# Strain filter of a spacer in a stacked SiGe multilayer

A Si spacer of mean thickness $d$ covers a Si$_{1/2}$Ge$_{1/2}$ layer whose upper interface undulates. The spacer's own surface is flat. This guide derives the strain pattern at that surface twice, by unrelated methods, and finds the undulation period that the spacer passes most strongly.

## The model and its conventions

The solid fills $z>0$, with $z$ pointing into the solid and the free surface at $z=0$. The undulation runs along $x$, and nothing varies along $y$. Strain is measured from the lattice of unstrained Si.

- **Misfit.** Cut free, the alloy would expand by the linear strain $e$ in every direction; $e>0$ means a lattice larger than that of Si.
- **Shape.** The alloy has thickness $h+a\cos kx$. Its lower interface is flat and its upper interface lies at $z=d-a\cos kx$. The period is $\Lambda=2\pi/k$.
- **Elasticity.** Spacer, alloy and substrate share one isotropic shear modulus $\mu$ and one Poisson ratio $\nu$. All interfaces are coherent.
- **Order.** Terms of first order in $a$ are kept.

Let $g=1$ inside the alloy and $g=0$ outside. The stress is

$$\sigma_{ij}=2\mu\,\varepsilon_{ij}+\left[\lambda\,\varepsilon_{ll}-(3\lambda+2\mu)\,e\,g\right]\delta_{ij},\qquad \lambda=\frac{2\mu\nu}{1-2\nu}.$$

**Predict.** How much does a perfectly flat alloy layer strain the surface in the plane?

Not at all. With $a=0$, take $u_x=u_y=0$ and choose $\varepsilon_{zz}(z)$ so that $\sigma_{zz}=0$. The remaining stresses depend on $z$ alone, so equilibrium holds and the surface is free of traction. The in-plane strain is zero everywhere.

The surface pattern therefore comes from the undulation. To first order in $a$, the extra alloy is a sheet at depth $d$:

$$\delta g=a\cos(kx)\,\delta(z-d).$$

The claim to be derived is that the surface in-plane dilation $\varepsilon_{xx}+\varepsilon_{yy}$ equals $S\cos kx$, with

$$\boxed{S=2(1+\nu)\,e\,a\,k\,\exp(-kd)}$$

Since the undulation produces no displacement along $y$, $\varepsilon_{yy}=0$ and the dilation equals $\varepsilon_{xx}$.

## Route A: solve the boundary-value problem for one wave

The plan has two steps: find the field of the sheet in an unbounded solid, then remove the tractions which that field leaves on the plane $z=0$.

### Step A1: the unbounded solid

Try a displacement that is a gradient, $\mathbf u=\nabla\varphi$. Equilibrium, $\partial_j\sigma_{ij}=0$, becomes

$$\partial_i\left[(\lambda+2\mu)\nabla^2\varphi-(3\lambda+2\mu)\,e\,\delta g\right]=0.$$

It is satisfied when the bracket vanishes:

$$\nabla^2\varphi=\frac{3\lambda+2\mu}{\lambda+2\mu}\,e\,\delta g=\frac{1+\nu}{1-\nu}\,e\,a\cos(kx)\,\delta(z-d).$$

**Predict.** What does $\varphi$ look like away from the sheet?

There $\nabla^2\varphi=0$. A function proportional to $\cos kx$ that decays on both sides must be

$$\varphi=-B\exp(-k|z-d|)\cos kx.$$

Across the sheet, $\partial_z\varphi$ jumps by $2kB\cos kx$. Matching this jump to the source gives

$$B=\frac{1+\nu}{1-\nu}\,\frac{e\,a}{2k}.$$

### Step A2: the tractions left on the surface

Above the sheet, $\varepsilon_{ll}=\nabla^2\varphi=0$ and $\delta g=0$, so $\sigma_{ij}=2\mu\,\partial_i\partial_j\varphi$. Define $\tau=2\mu k^2B\exp(-kd)$. At $z=0$ the field of Step A1 gives

$$\sigma_{zz}=-\tau\cos kx,\qquad \sigma_{xz}=\tau\sin kx,\qquad \varepsilon_{xx}=\frac{\tau}{2\mu}\cos kx.$$

**Predict.** Which field has to be added?

A source-free field in the half-space, decaying with depth, whose surface stresses are $\sigma_{zz}=+\tau\cos kx$ and $\sigma_{xz}=-\tau\sin kx$.

### Step A3: the correcting field

Use an Airy stress function $\chi$, with $\sigma_{xx}=\partial_z^2\chi$, $\sigma_{zz}=\partial_x^2\chi$ and $\sigma_{xz}=-\partial_x\partial_z\chi$. Equilibrium then holds identically, and compatibility requires $\nabla^4\chi=0$. The decaying solution proportional to $\cos kx$ is

$$\chi=(C+Dz)\exp(-kz)\cos kx.$$

The two surface conditions are

$$-k^2C=\tau,\qquad k(D-kC)=-\tau,$$

with the solution $C=-\tau/k^2$ and $D=-2\tau/k$. The stress along the surface follows:

$$\sigma_{xx}(z=0)=(k^2C-2kD)\cos kx=3\tau\cos kx.$$

**Predict.** Will this correction weaken or strengthen the surface strain?

In plane strain, Hooke's law gives the added strain

$$\varepsilon_{xx}=\frac{(1-\nu)\sigma_{xx}-\nu\sigma_{zz}}{2\mu}=\frac{\tau}{2\mu}(3-4\nu)\cos kx.$$

For $0<\nu<1/2$ the factor $3-4\nu$ is positive, so the free surface strengthens the strain.

### Step A4: add the two parts

$$S=\frac{\tau}{2\mu}\left[1+(3-4\nu)\right]=4(1-\nu)\,k^2B\exp(-kd).$$

Inserting $B$ cancels the factor $1-\nu$ and leaves

$$S=2(1+\nu)\,e\,a\,k\,\exp(-kd).$$

## Route B: let a test load read the strain

This route never solves for the field of the alloy. It loads an alloy-free half-space at the surface and uses reciprocity to convert the stress at depth $d$ into the wanted surface strain.

### Step B1: reciprocity with a misfit source

Consider two states of the same half-space, per unit length along $y$:

- **State 1:** a short strip of the misfit sheet is present and the surface carries no load. Its fields are $\sigma,\varepsilon,\mathbf u$.
- **State 2:** there is no misfit, and a test load acts on the surface. Its fields are $\sigma^{t},\varepsilon^{t},\mathbf u^{t}$.

The test load is a pair of tangential line forces: $+P$ along $x$ at $x_0+s/2$ and $-P$ at $x_0-s/2$, with $s\to0$ at fixed $M=Ps$.

**Predict.** What work does this pair do through the displacements of state 1?

It is $P\left[u_x(x_0+s/2)-u_x(x_0-s/2)\right]\to M\varepsilon_{xx}(x_0)$. The pair reads the surface strain directly.

Virtual work gives two statements:

$$\int\sigma^{t}_{ij}\varepsilon_{ij}\,dA=M\varepsilon_{xx}(x_0),\qquad \int\sigma_{ij}\varepsilon^{t}_{ij}\,dA=0.$$

The second integral vanishes because state 1 has no external load. Far away, both states have stresses falling as $1/r^2$ and displacements falling as $1/r$, apart from a rigid motion that does no work on a balanced load. The contribution of a distant arc then falls as $1/r^2$ and drops out.

The elastic strain of state 1 is $\varepsilon_{ij}-e\,\delta g\,\delta_{ij}$. Symmetry of the elastic constants therefore gives

$$\sigma_{ij}\varepsilon^{t}_{ij}=\sigma^{t}_{ij}\left(\varepsilon_{ij}-e\,\delta g\,\delta_{ij}\right).$$

Integrating and using both work statements,

$$M\varepsilon_{xx}(x_0)=e\int\delta g\;\sigma^{t}_{ll}\,dA.$$

The trace of the test stress at the buried sheet is all that is still needed.

### Step B2: the stress under one tangential line force

For a force $P$ along $+x$ at the origin, take a purely radial stress in the $xz$ plane:

$$\sigma_{rr}=-\frac{2P}{\pi}\,\frac{x}{x^2+z^2},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0.$$

It meets every requirement:

- Along each ray $\sigma_{rr}$ varies as $1/r$, so $\partial_r\sigma_{rr}+\sigma_{rr}/r=0$ and equilibrium holds.
- The in-plane trace $x/(x^2+z^2)$ is harmonic, so compatibility holds.
- The surface away from the origin is free of traction.
- On a half-circle around the origin, the stress exerts the $x$ force $-(2P/\pi)\int_0^{\pi}\cos^2\theta\,d\theta=-P$, which balances the load. The $z$ force and the moment vanish.

Plane strain adds $\sigma_{yy}=\nu\sigma_{rr}$, so the full trace is $(1+\nu)\sigma_{rr}$.

### Step B3: from one force to the pair

**Predict.** The pair is two opposite forces a short distance apart. Which operation on the single-force result produces it?

Differentiation with respect to the position of the force. With $X=x-x_0$,

$$\frac{\sigma^{t}_{ll}}{M}=\frac{2(1+\nu)}{\pi}\,\frac{z^2-X^2}{(X^2+z^2)^2}.$$

Set $z=d$. A narrow ridge of extra alloy with cross-section $A$ at lateral distance $X$ produces the surface strain

$$\varepsilon_{xx}=\frac{2(1+\nu)\,e\,A}{\pi}\,\frac{d^2-X^2}{(X^2+d^2)^2}.$$

For $e>0$ the surface is stretched where $|X|<d$ and compressed where $|X|>d$.

### Step B4: add up the ridges

The sheet consists of ridges with $A=a\cos(kx)\,dx$. The kernel falls as $1/X^2$, so the sum over the whole sheet converges:

$$\varepsilon_{xx}(x_0)=\frac{2(1+\nu)\,e\,a}{\pi}\cos(kx_0)\int_{-\infty}^{\infty}\cos(kX)\,\frac{d^2-X^2}{(X^2+d^2)^2}\,dX.$$

The part with $\sin kX$ is odd and vanishes. The fraction is the derivative of $X/(X^2+d^2)$, so integration by parts turns the integral into

$$k\int_{-\infty}^{\infty}\frac{X\sin kX}{X^2+d^2}\,dX.$$

Close the contour of $X\exp(ikX)/(X^2+d^2)$ in the upper half-plane. The residue at $X=id$ is $\exp(-kd)/2$, and the imaginary part of $2\pi i$ times it is $\pi\exp(-kd)$. Hence

$$\varepsilon_{xx}(x_0)=2(1+\nu)\,e\,a\,k\,\exp(-kd)\cos kx_0,$$

which is the result of Route A.

## Which period passes best?

**Predict.** Hold $a$ fixed and vary $k$. Why must the response vanish at both ends?

As $k\to0$ the layer approaches a flat one, which does not strain the surface. As $k\to\infty$ the exponential suppresses the signal. Between these limits,

$$\frac{dS}{dk}=2(1+\nu)\,e\,a\,(1-kd)\exp(-kd).$$

For $e>0$ this is positive for $kd<1$ and negative for $kd>1$. The maximum lies at $k=1/d$:

$$\Lambda_{\max}=2\pi d,\qquad S_{\max}=\frac{2(1+\nu)\,e\,a}{d}\exp(-1).$$

Relative to its peak, the filter is $S/S_{\max}=kd\,\exp(1-kd)$.

## Numbers for a Si$_{1/2}$Ge$_{1/2}$ alloy under Si spacers

The spacer thickness is 20 nm. The model uses an assumed misfit $e$ of 0.02 and an assumed undulation amplitude $a$ of 1 nm.

The Poisson ratio comes from compiled values for Si (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The Voigt average defines the isotropic solid:

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$

This gives $\nu$ = 0.218. The period passed best is 126 nm, with a strain amplitude of 0.0896 %.

| $kd$ | Period (nm) | $S$ (%) | $S/S_{\max}$ |
|---|---|---|---|
| 1/4 | 503 | 0.0474 | 0.529 |
| 1/2 | 251 | 0.0739 | 0.824 |
| 1 | 126 | 0.0896 | 1 |
| 2 | 62.8 | 0.0659 | 0.736 |
| 4 | 31.4 | 0.0178 | 0.199 |

Half of the peak response is reached at periods of 46.9 nm and 542 nm.

The next alloy layer meets a surface stretched above the thick parts of the buried one. To first order in the strains, its misfit along $x$ there is $e-S$. At the best period the fractional reduction $S_{\max}/e$ is 4.48 %, and $e$ cancels from this ratio. These strains belong to the model with its assumed $e$ and $a$.

The maximum becomes lower and moves to longer periods as the spacer thickens. The curves give $S$ against $\Lambda$ for one undulating layer under spacers of 10, 20 and 40 nm, with $e$ = 0.02, $a$ = 1 nm and $\nu$ = 0.218 held fixed. The vertical line marks the best period $2\pi d$ for the 20 nm spacer.

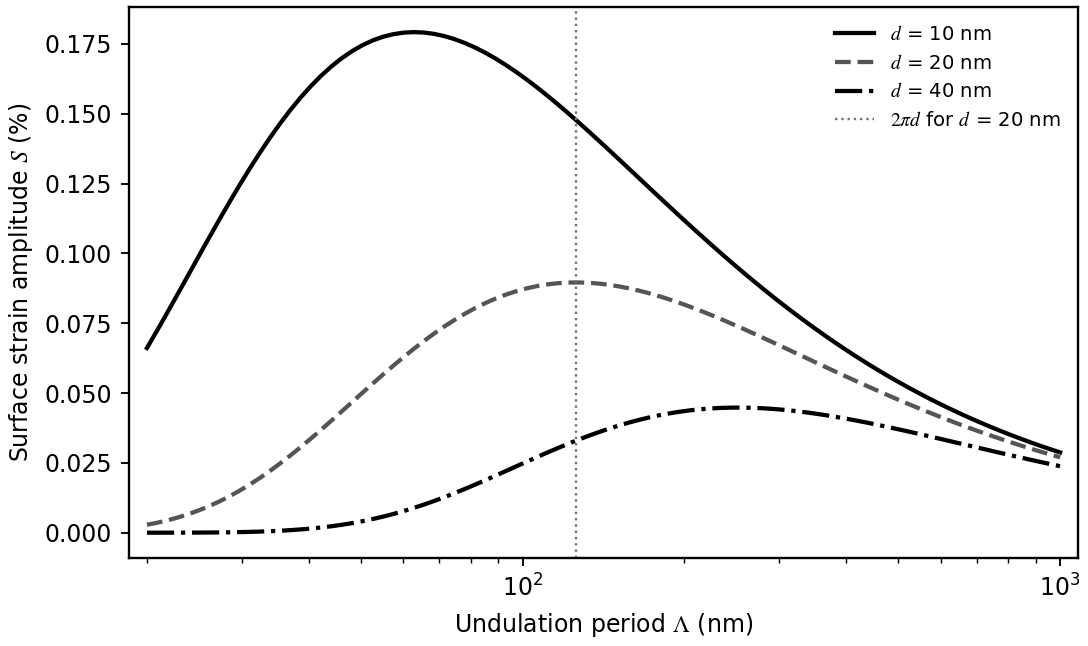

## Three checks to try yourself

**1. Double the spacer but keep the old best period. What happens to $S$?**

With $k=1/d$ and the depth raised to $2d$, $S$ falls by the factor $\exp(-1)$ = 0.368. The new best period is $4\pi d$, and its peak is half the old peak.

**2. Compare undulations of equal slope amplitude $ak$ instead of equal $a$. Is there still a best period?**

No. At fixed $ak$, $S$ is proportional to $\exp(-kd)$, which rises steadily as the period grows. The period $2\pi d$ belongs to the comparison at equal $a$.

**3. Let every alloy layer in a semi-infinite stack undulate in phase with the same $a$. Does the maximum survive?**

The stack repeats after $D=d+h$, so the undulating interfaces lie at depths $d+nD$. Linear superposition gives a geometric series:

$$S_{\text{stack}}=2(1+\nu)\,e\,a\,\frac{k\exp(-kd)}{1-\exp(-kD)}.$$

Its logarithmic derivative is

$$\frac{1}{k}-d-\frac{D}{\exp(kD)-1}.$$

Because $\tanh(y)<y$ for $y=kD/2>0$, this is less than $D/2-d=(h-d)/2$. For $h\le d$ it is negative at every $k>0$, and the maximum disappears. As $k\to0$ the response tends to $2(1+\nu)ea/D$. The best period $2\pi d$ is thus a property of the spacer above one undulating layer, with the deeper layers flat.

## What each route assumes

**Both routes** use linear isotropic elasticity, equal elastic constants in alloy and Si, coherent interfaces, a flat free surface, a misfit equal in all directions, and first order in $a$.

**Route A** also assumes a single wave that extends over the whole plane, and fields of the undulation that decay with depth. It uses a displacement potential for the source and an Airy function for the surface correction. Other profiles follow by adding waves.

**Route B** also assumes symmetric elastic constants, which reciprocity needs, and a vanishing contribution from distant boundaries, which the far-field decay supplies for each strip. It then needs a convergent sum over strips. The reciprocity step itself permits elastic constants that vary in space; equal constants enter through the line-force stress. Other profiles follow by changing the weights of the ridges.